\section*{Anharmonic renormalisation of a crystalline membrane}

\textbf{Statement.} A free, unstressed crystalline sheet has bending rigidity $\kappa$, two-dimensional Young modulus $Y$ and areal mass density $\rho$. Its lattice modes are treated classically at temperature $T$. To first order in $Y$, the coupling of bending to stretching raises the rigidity at wavevector $q$ by
\begin{equation}
\delta\kappa(q)=\frac{3k_BT\,Y}{16\pi\kappa q^2},\qquad
q^*=\sqrt{\frac{3k_BT\,Y}{16\pi\kappa^2}},
\label{main}
\end{equation}
where $q^*$ is defined by $\delta\kappa(q^*)=\kappa$. For $q\ll q^*$ the self-consistent equations derived below have power-law solutions
\begin{equation}
\kappa_R\propto q^{-\eta},\quad Y_R\propto q^{\eta_u},\quad 2\eta+\eta_u=2,\quad \omega_{ZA}\propto q^{2-\eta/2}.
\label{laws}
\end{equation}
The Nelson--Peliti closure gives $\eta=1$. The self-consistent screening approximation (SCSA) gives $\eta=4/(1+\sqrt{15})=$ 0.821.

\textbf{Conventions.} The height is $h(\mathbf r)=\sum_{\mathbf q}h_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$ on an area $A$, hats denote unit vectors, and $\mathbf a\times\mathbf b=a_xb_y-a_yb_x$. The flexural frequency is defined through the renormalised rigidity by $\omega_{ZA}^2=\kappa_R(q)q^4/\rho$.

\subsection*{Problem 1: eliminating the in-plane modes}
The elastic energy is
\begin{equation}
E=\int d^2r\left[\frac{\kappa}{2}(\nabla^2h)^2+\mu u_{ij}u_{ij}+\frac{\lambda}{2}u_{kk}^2\right],\quad
u_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i+\partial_ih\,\partial_jh),
\end{equation}
with Lam\'e coefficients $\mu>0$ and $\mu+\lambda>0$. Show that integrating out $u_i$ leaves
\begin{equation}
E_h=\frac{A}{2}\sum_{\mathbf q}\kappa q^4|h_{\mathbf q}|^2+\frac{AY}{8}\sum_{\mathbf k\neq0}|S_{\mathbf k}|^2,\quad
S_{\mathbf k}=\sum_{\mathbf p}(\mathbf p\times\hat{\mathbf k})^2h_{\mathbf p}h_{\mathbf k-\mathbf p},
\label{eff}
\end{equation}
with $Y=4\mu(\mu+\lambda)/(2\mu+\lambda)$.

\textbf{Solution.} For $\mathbf k\neq0$ take axes $L$ along $\mathbf k$ and $T$ across it. The displacements enter $u_{LL}$ and $u_{LT}$, which can therefore take any value, while $u_{TT}=S_{\mathbf k}/2$ is fixed by $h$. A Gaussian integral equals the Boltzmann factor of the minimum energy times a factor independent of $h$. The minimum has $u_{LT}=0$ and $u_{LL}=-\lambda u_{TT}/(2\mu+\lambda)$, where the stretching energy per area is
\begin{equation}
\frac{(2\mu+\lambda)^2-\lambda^2}{2(2\mu+\lambda)}|u_{TT}|^2=\frac{Y}{2}|u_{TT}|^2=\frac{Y}{8}|S_{\mathbf k}|^2 .
\end{equation}
The uniform strain of an unstressed sheet is free, so the $\mathbf k=0$ term relaxes to zero.

\subsection*{Problem 2: the loop integral}
For $0<\alpha,\beta<3$ and $\alpha+\beta>3$, show that
\begin{equation}
J(\alpha,\beta)\equiv\int\!\frac{d^2p}{(2\pi)^2}\frac{(\mathbf p\times\hat{\mathbf k})^4}{p^{2\alpha}|\mathbf k-\mathbf p|^{2\beta}}
=\frac{3k^{6-2\alpha-2\beta}}{16\pi}\,
\frac{\Gamma(3-\alpha)\Gamma(3-\beta)\Gamma(\alpha+\beta-3)}{\Gamma(\alpha)\Gamma(\beta)\Gamma(6-\alpha-\beta)} .
\label{J}
\end{equation}

\textbf{Solution.} Put $s=\alpha+\beta$. Feynman's parameter $x$ combines the denominators into $[l^2+x(1-x)k^2]^s$ with $\mathbf p=\mathbf l+x\mathbf k$. The shift leaves the component across $\mathbf k$ unchanged. The angular mean of $\sin^4$ is $3/8$, so with $\Delta=x(1-x)k^2$
\begin{equation}
\int\!\frac{d^2l}{(2\pi)^2}\frac{(\mathbf l\times\hat{\mathbf k})^4}{(l^2+\Delta)^s}=\frac{3}{16\pi}\frac{\Gamma(s-3)}{\Gamma(s)}\Delta^{3-s}.
\end{equation}
The remaining factor is
\begin{equation}
\frac{\Gamma(s)}{\Gamma(\alpha)\Gamma(\beta)}\int_0^1\!dx\,x^{2-\alpha}(1-x)^{2-\beta}
=\frac{\Gamma(s)}{\Gamma(\alpha)\Gamma(\beta)}\frac{\Gamma(3-\alpha)\Gamma(3-\beta)}{\Gamma(6-s)},
\end{equation}
and the product is \eqref{J}.

\subsection*{Problem 3: first-order stiffening}
Derive \eqref{main}.

\textbf{Solution.} In $S_{\mathbf k}$ the product $h_{\mathbf q}h_{\mathbf k-\mathbf q}$ occurs twice, for $\mathbf p=\mathbf q$ and $\mathbf p=\mathbf k-\mathbf q$, with equal weight $w=(\mathbf q\times\hat{\mathbf k})^2$. Hence $|S_{\mathbf k}|^2$ contains $4w^2|h_{\mathbf q}|^2|h_{\mathbf k-\mathbf q}|^2$, and $S_{-\mathbf k}$ contributes the same. To first order in $Y$ the partner mode carries its harmonic average. The added energy of the pair $\pm\mathbf q$ is then $AY|h_{\mathbf q}|^2\sum_{\mathbf k}w^2\langle|h_{\mathbf k-\mathbf q}|^2\rangle$, to be compared with its bending energy $A\kappa q^4|h_{\mathbf q}|^2$. Equipartition gives $\langle|h_{\mathbf p}|^2\rangle=k_BT/(A\kappa p^4)$, so
\begin{equation}
\delta\kappa(q)=\frac{k_BT\,Y}{\kappa}\int\!\frac{d^2k}{(2\pi)^2}\frac{(\hat{\mathbf q}\times\hat{\mathbf k})^4}{|\mathbf k-\mathbf q|^4}
=\frac{k_BT\,Y}{\kappa}J(2,2),
\end{equation}
where $\mathbf k$ is now the integration variable and $\mathbf q$ the external vector. From \eqref{J}, $J(2,2)=3/(16\pi q^2)$. Setting $\delta\kappa=\kappa$ yields $q^*$.

\subsection*{Problem 4: self-consistent equations and the exponent relation}
Replace the harmonic quantities in the loop by renormalised ones. In the SCSA, treat $S_{\mathbf k}$ as a Gaussian variable when computing how fluctuations reduce $Y$. Show that
\begin{equation}
\kappa_R(q)=\kappa+k_BT\!\int\!\frac{d^2k}{(2\pi)^2}\frac{Y_R(k)(\hat{\mathbf q}\times\hat{\mathbf k})^4}{\kappa_R(|\mathbf q-\mathbf k|)\,|\mathbf q-\mathbf k|^4},
\label{self}
\end{equation}
\begin{equation}
\frac1{Y_R(k)}=\frac1Y+\frac{k_BT}{2}\!\int\!\frac{d^2p}{(2\pi)^2}\frac{(\mathbf p\times\hat{\mathbf k})^4}{\kappa_R(p)p^4\,\kappa_R(|\mathbf k-\mathbf p|)|\mathbf k-\mathbf p|^4},
\label{screen}
\end{equation}
and deduce \eqref{laws}.

\textbf{Solution.} Equation \eqref{self} is the loop of Problem 3 with $\kappa\to\kappa_R$ and $Y\to Y_R$ inside the integral. For \eqref{screen}, impose an external source $s_{\mathbf k}$, so that $S_{\mathbf k}$ becomes $S_{\mathbf k}+s_{\mathbf k}$ in the stretching energy. The pair $\pm\mathbf k$ has the weight
\begin{equation}
\exp\!\left[-\frac{|S_{\mathbf k}|^2}{V}-c\,|S_{\mathbf k}+s_{\mathbf k}|^2\right],\quad c=\frac{AY}{4k_BT},\quad
V=2\sum_{\mathbf p}(\mathbf p\times\hat{\mathbf k})^4\langle|h_{\mathbf p}|^2\rangle\langle|h_{\mathbf k-\mathbf p}|^2\rangle .
\end{equation}
The 2 in $V$ counts the two equal pairings. Integrating over $S_{\mathbf k}$ leaves $\exp[-c|s_{\mathbf k}|^2/(1+cV)]$, so $Y_R=Y/(1+cV)$, which is \eqref{screen}.

Measure $q$ in units of $q^*$, $\kappa_R$ in units of $\kappa$ and $Y_R$ in units of $Y$. The prefactor becomes $k_BTY/(\kappa q^*)^2=16\pi/3$, so $q^*$ sets the crossover scale. For $q\to0$ insert $\kappa_R=Kq^{-\eta}$ and $Y_R=Uq^{\eta_u}$ with $\eta>0$, and drop the constant $\kappa$ against the diverging $\kappa_R$. Counting powers in \eqref{self} gives $-\eta=\eta_u+\eta-2$, hence $2\eta+\eta_u=2$. The definition of $\omega_{ZA}$ gives $\omega_{ZA}\propto q^2\sqrt{\kappa_R}\propto q^{2-\eta/2}$.

\subsection*{Problem 5: the two values of $\eta$}
Find $\eta$ (a) with $Y_R=Y$ held fixed (Nelson--Peliti), and (b) from both equations (SCSA) with $0<\eta<1$.

\textbf{Solution.} (a) Here $\eta_u=0$, so $\eta=1$. Equation \eqref{self} becomes $K^2=k_BTY\,qJ(2,3/2)$, and \eqref{J} gives $qJ(2,3/2)=1/(4\pi)$. Therefore
\begin{equation}
\kappa_R(q)=\frac1q\sqrt{\frac{k_BT\,Y}{4\pi}} .
\label{NP}
\end{equation}

(b) Now $\eta_u=2-2\eta>0$, so $1/Y_R$ diverges and $1/Y$ drops out of \eqref{screen}. Let $I_1$ and $I_2$ be $J(2-\eta/2,\,2-\eta/2)$ and $J(1+\eta,\,2-\eta/2)$ at unit external wavevector. Then \eqref{screen} reads $K^2=k_BTU I_1/2$ and \eqref{self} reads $K^2=k_BTU I_2$. Dividing, and reducing the Gamma functions with $\Gamma(z+1)=z\Gamma(z)$,
\begin{equation}
2=\frac{I_1}{I_2}=\frac{\eta(4-\eta)}{4(1-\eta^2)}\quad\Longrightarrow\quad 7\eta^2+4\eta-8=0 .
\end{equation}
The positive root is $\eta=2(\sqrt{15}-1)/7=4/(1+\sqrt{15})$.

\subsection*{Problem 6: a model hBN monolayer at 1000 K}
Consider a free model sheet with one B atom (10.81 amu) and one N atom (14.007 amu) per hexagonal cell. The assumed parameters are a lattice constant of 2.5 \AA, $\kappa=$ 1.0 eV and $Y=$ 250 N/m. Find $q^*$, the first-order flexural energy at $q=2q^*$, and the changes on halving $q$ in the power-law range.

\textbf{Solution.} Equation \eqref{main} gives $q^*=$ 2.83 nm$^{-1}$, a wavelength $2\pi/q^*$ of 2.22 nm. A circle with the area of the Brillouin zone has radius $q_D=$ 15.2 nm$^{-1}$, so $q^*$ lies inside it. The harmonic flexural energy at $q_D$ is 70.1 meV, below $k_BT=$ 86.2 meV, so the harmonic dispersion meets $\hbar\omega<k_BT$ throughout the circle.

At $q=2q^*$ the ratio $\delta\kappa/\kappa$ is $1/4$. The flexural energy $\hbar\omega_{ZA}$ rises from the harmonic 9.69 meV to 10.8 meV with $\kappa_R=\kappa+\delta\kappa$.

In the Nelson--Peliti power law \eqref{NP}, the product $q\kappa_R$ equals 3.27 eV nm$^{-1}$. Halving $q$ within the power-law range multiplies the model's properties by these factors:

\begin{center}
\begin{tabular}{lccc}
 & $\kappa_R$ & $Y_R$ & $\omega_{ZA}$\\
\hline
Harmonic & 1 & 1 & $1/4$\\
Nelson--Peliti & 2 & 1 & 0.354\\
SCSA & 1.77 & 0.780 & 0.332
\end{tabular}
\end{center}

In both closures the flexural frequency therefore falls more slowly towards long wavelengths than the harmonic $q^2$ law.

The first-order rigidity stays close to $\kappa$ at large $q$, reaches $2\kappa$ at $q^*$, and below $q^*$ rises more steeply towards small $q$ than the Nelson--Peliti power law. The plot shows $\kappa+\delta\kappa$ from \eqref{main} and $\kappa_R$ from \eqref{NP} against $q$ for the model sheet, with $T=$ 1000 K, $\kappa=$ 1.0 eV and $Y=$ 250 N/m held fixed. Both are drawn across the whole range, although the first-order result requires $\delta\kappa\ll\kappa$ and the power law requires $q\ll q^*$.

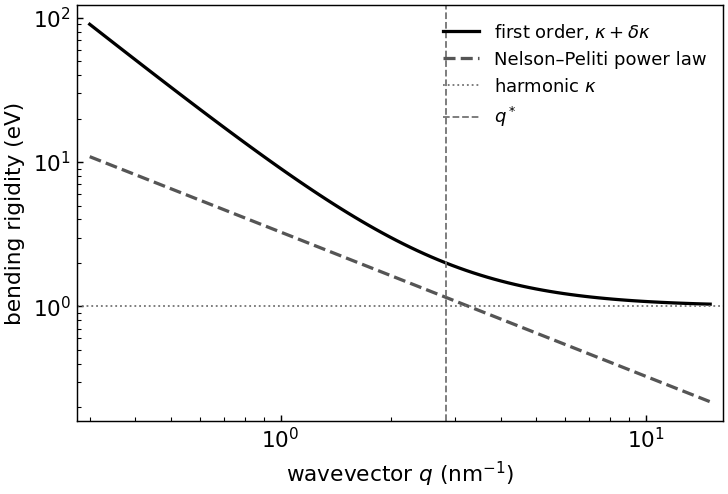

